\section*{Size dependence of random telegraph amplitude in a filament}

\subsection*{1. Premises and conventions}

A straight filament of length $L$ and constant cross-sectional area $A$ joins two electrodes at $z=0$ and $z=L$. Its side wall is insulating. Conduction is ohmic, with uniform resistivity $\rho$.

One trap switches between two states.
\begin{itemize}
\item Neutral: the whole filament conducts, with resistance $R$.
\item Charged: a region of constant cross-section $a<A$ and length $\ell<L$, parallel to the axis, is depleted and taken as perfectly insulating. The resistance is $R'$. Outside the region $\rho$ is unchanged.
\end{itemize}

The telegraph amplitude is referred to the low-resistance state:
\begin{equation}
\delta\equiv\frac{\Delta R}{R}=\frac{R'-R}{R}.
\label{eq:def}
\end{equation}

\emph{Slice model.} Every plane of constant $z$ is an equipotential within the conducting material. This amounts to axial resistivity $\rho$ and zero transverse resistivity. Section 5 replaces this premise by isotropic resistivity and obtains bounds.

\subsection*{2. Amplitude in the slice model}

Let $S(z)$ be the conducting area at height $z$. The potential depends on $z$ alone, so the axial field, and with it the axial current density, is uniform over $S(z)$. Current conservation gives $J_z=I/S(z)$. The voltage drop across $dz$ is $\rho J_z\,dz$, hence
\begin{equation}
R_{\text{tot}}=\rho\int_0^L\frac{dz}{S(z)}.
\label{eq:series}
\end{equation}

Neutral trap: $S=A$ throughout, so
\begin{equation}
R=\frac{\rho L}{A}.
\label{eq:R}
\end{equation}

Charged trap: $S=A-a$ over length $\ell$ and $S=A$ over the remaining $L-\ell$, so
\begin{equation}
R'=\frac{\rho(L-\ell)}{A}+\frac{\rho\,\ell}{A-a}.
\label{eq:Rp}
\end{equation}

Subtract \eqref{eq:R} from \eqref{eq:Rp}:
\begin{equation}
\Delta R=\rho\,\ell\left(\frac{1}{A-a}-\frac1A\right)=\frac{\rho\,\ell\,a}{A(A-a)}.
\end{equation}

Divide by \eqref{eq:R}:
\begin{equation}
\boxed{\;\delta=\frac{\ell}{L}\,\frac{a}{A-a}\;}
\label{eq:main}
\end{equation}

The resistivity cancels. The axial position of the depleted region does not enter, because \eqref{eq:series} is a series sum.

\subsection*{3. Amplitude as a function of resistance}

Compare filaments with the same $\rho$, $L$, $a$ and $\ell$ but different $A$. From \eqref{eq:R}, $A=\rho L/R$. Define
\begin{equation}
R_a=\frac{\rho L}{a},\qquad\text{so that}\qquad \frac aA=\frac{R}{R_a}.
\end{equation}

Here $R_a$ is the resistance of an undisturbed filament whose area equals the depleted area. Equation \eqref{eq:main} becomes
\begin{equation}
\delta=\frac{\ell}{L}\,\frac{R}{R_a-R},\qquad 0<R<R_a.
\label{eq:deltaR}
\end{equation}

\emph{Wide filament.} For $a\ll A$, that is $R\ll R_a$, replace $R_a-R$ by $R_a$:
\begin{equation}
\delta_{\text{lin}}=\frac{\ell}{L}\frac{R}{R_a}=\frac{a\,\ell}{\rho L^2}\,R.
\label{eq:lin}
\end{equation}
The amplitude is then linear in $R$.

\emph{Error of the linear form.} Dividing \eqref{eq:lin} by \eqref{eq:deltaR} gives
\begin{equation}
\frac{\delta_{\text{lin}}}{\delta}=1-\frac{R}{R_a}=1-\frac aA .
\label{eq:err}
\end{equation}
The linear form falls short of $\delta$ by the fraction $a/A$ of $\delta$.

\emph{Local exponent.} Differentiate $\ln\delta=\ln(\ell/L)+\ln R-\ln(R_a-R)$:
\begin{equation}
\frac{d\ln\delta}{d\ln R}=1+\frac{R}{R_a-R}=\frac{R_a}{R_a-R}=\frac{1}{1-a/A}.
\label{eq:slope}
\end{equation}
The exponent tends to 1 for $a/A\to0$ and grows without bound for $a/A\to1$. It equals the ratio $\delta/\delta_{\text{lin}}$.

\subsection*{4. Two consequences}

\emph{Doubling of the resistance.} Setting $\delta=1$ in \eqref{eq:main} gives $\ell a=L(A-a)$, so
\begin{equation}
A_2=a\left(1+\frac{\ell}{L}\right).
\label{eq:double}
\end{equation}
Since $\delta$ decreases with $A$, a filament with $a<A<A_2$ more than doubles its resistance when the trap charges.

\emph{Current at fixed voltage.} With $I=V/R$ and $I'=V/R'$,
\begin{equation}
\frac{I-I'}{I}=1-\frac{R}{R'}=\frac{\delta}{1+\delta}=\frac{\ell a}{LA-(L-\ell)a}.
\label{eq:current}
\end{equation}
This tends to 1 for $a\to A$, while $\delta$ diverges. Resistance and current amplitudes are therefore different measures unless $\delta\ll1$.

\subsection*{5. Bounds for isotropic resistivity}

Now let $\rho$ be isotropic and let each electrode face be an equipotential. The neutral filament carries a uniform axial current, so \eqref{eq:R} still holds. With the trap charged, the current density $\mathbf J=-\nabla\phi/\rho$ bends around the depleted region. Denote the resistance by $R'_{\text{iso}}$ and its amplitude by $\delta_{\text{iso}}$.

Since $\nabla\cdot\mathbf J=0$ and no current crosses insulating surfaces, the divergence theorem gives the dissipated power
\begin{equation}
\int\rho|\mathbf J|^2\,dV=-\oint\phi\,\mathbf J\cdot d\mathbf S=VI=I^2R'_{\text{iso}}.
\label{eq:power}
\end{equation}

\emph{Lower bound.} Each section carries the total current $I=\int_S J_z\,dS$. Expanding the square gives
\begin{equation}
\int_S J_z^2\,dS=\frac{I^2}{S}+\int_S\left(J_z-\frac IS\right)^2dS\;\ge\;\frac{I^2}{S}.
\label{eq:cs}
\end{equation}
Also $|\mathbf J|^2\ge J_z^2$. Inserting both in \eqref{eq:power} yields $R'_{\text{iso}}\ge\rho\int dz/S(z)=R'$.

\emph{Upper bound.} Let $\mathbf K=\mathbf J+\mathbf j$ be any divergence-free current density with the same total current $I$ and no flow through insulating surfaces. The net flux of $\mathbf j$ through each electrode is zero, and $\phi$ is constant there. Hence
\begin{equation}
\int\rho\,\mathbf J\cdot\mathbf j\,dV=-\oint\phi\,\mathbf j\cdot d\mathbf S=0,
\end{equation}
and therefore
\begin{equation}
\int\rho|\mathbf K|^2dV=I^2R'_{\text{iso}}+\int\rho|\mathbf j|^2dV\ge I^2R'_{\text{iso}}.
\end{equation}
Choose $\mathbf K$ axial, equal to $I/(A-a)$ in the part of the section that clears the depleted region, and zero elsewhere, for all $z$. Its dissipation is $I^2\rho L/(A-a)$, so $R'_{\text{iso}}\le\rho L/(A-a)$.

Subtracting $R$ and dividing by $R$ in both bounds gives
\begin{equation}
\frac{\ell}{L}\,\frac{a}{A-a}\;\le\;\delta_{\text{iso}}\;\le\;\frac{a}{A-a}.
\label{eq:bounds}
\end{equation}
The slice result \eqref{eq:main} is thus a lower bound for the isotropic filament.

\subsection*{6. Numerical illustration: depletion radius near the filament radius}

Take a model of a titanium suboxide filament in TiO$_2$, with a circular section of radius $r$ and a coaxial depleted cylinder of radius $r_d$. All parameters are assumed: $r=$ 2 nm, $r_d=$ 1.8 nm, $\ell=$ 3 nm, $L=$ 10 nm and $\rho=$ 10⁻⁵ $\Omega\,$m. The results belong to this model.

\begin{itemize}
\item Area fraction: $a/A=r_d^2/r^2=$ 0.810.
\item Neutral state, from \eqref{eq:R}: $R=$ 7960 $\Omega$. The limiting value is $R_a=$ 9820 $\Omega$.
\item Slice amplitude, from \eqref{eq:main}: $\delta=$ 1.28, so $R'=$ 1.81 × 10⁴ $\Omega$.
\item Linear form, from \eqref{eq:lin}: $\delta_{\text{lin}}=$ 0.243. It is too small by a factor of 5.26, which is also the local exponent \eqref{eq:slope}.
\item Doubling radius, from \eqref{eq:double}: $r_2=r_d\sqrt{1+\ell/L}=$ 2.05 nm. The filament is thinner than this, in accord with $\delta>1$.
\item Fractional current drop at fixed voltage, from \eqref{eq:current}: 0.561.
\item Isotropic resistivity, from \eqref{eq:bounds}: $\delta_{\text{iso}}$ lies between 1.28 and 4.26.
\end{itemize}

The linear value lies below the lower bound, so for these parameters it underestimates the amplitude of the isotropic filament as well, by at least the factor 5.26.

How far can the linear form be trusted as the filament becomes thinner and its resistance rises? The slice amplitude \eqref{eq:deltaR}, its linear form \eqref{eq:lin} and the upper bound from \eqref{eq:bounds} are plotted against $R$, with $r$ varied and $r_d=$ 1.8 nm, $\ell=$ 3 nm, $L=$ 10 nm and $\rho=$ 10⁻⁵ $\Omega\,$m held fixed. The linear form follows the slice result closely at small $R$, but falls increasingly below it as $R$ approaches $R_a$, where the slice amplitude and the upper bound both rise steeply.

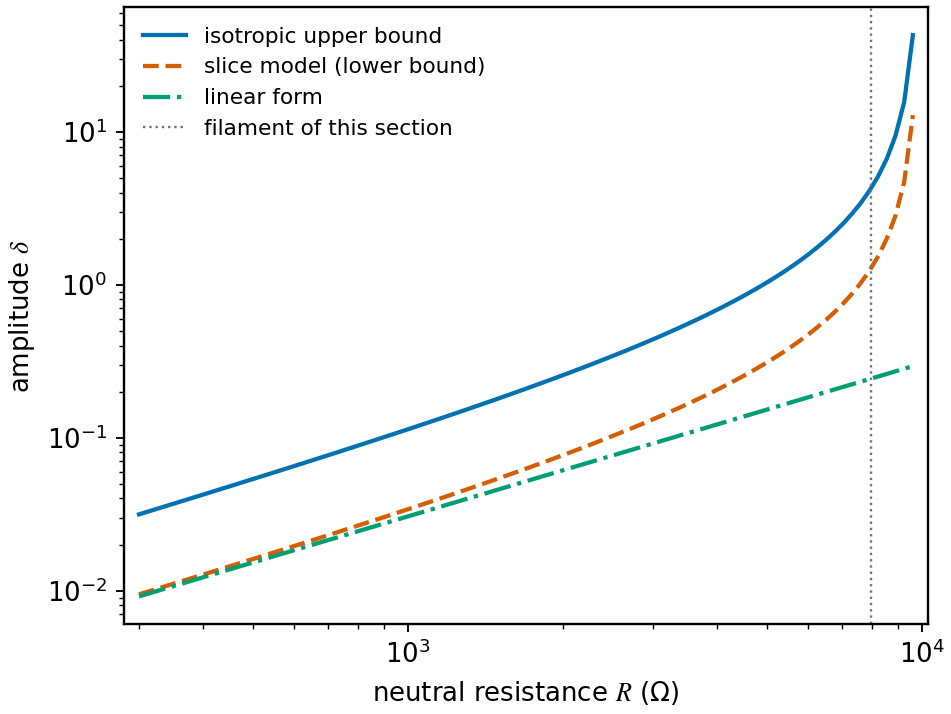

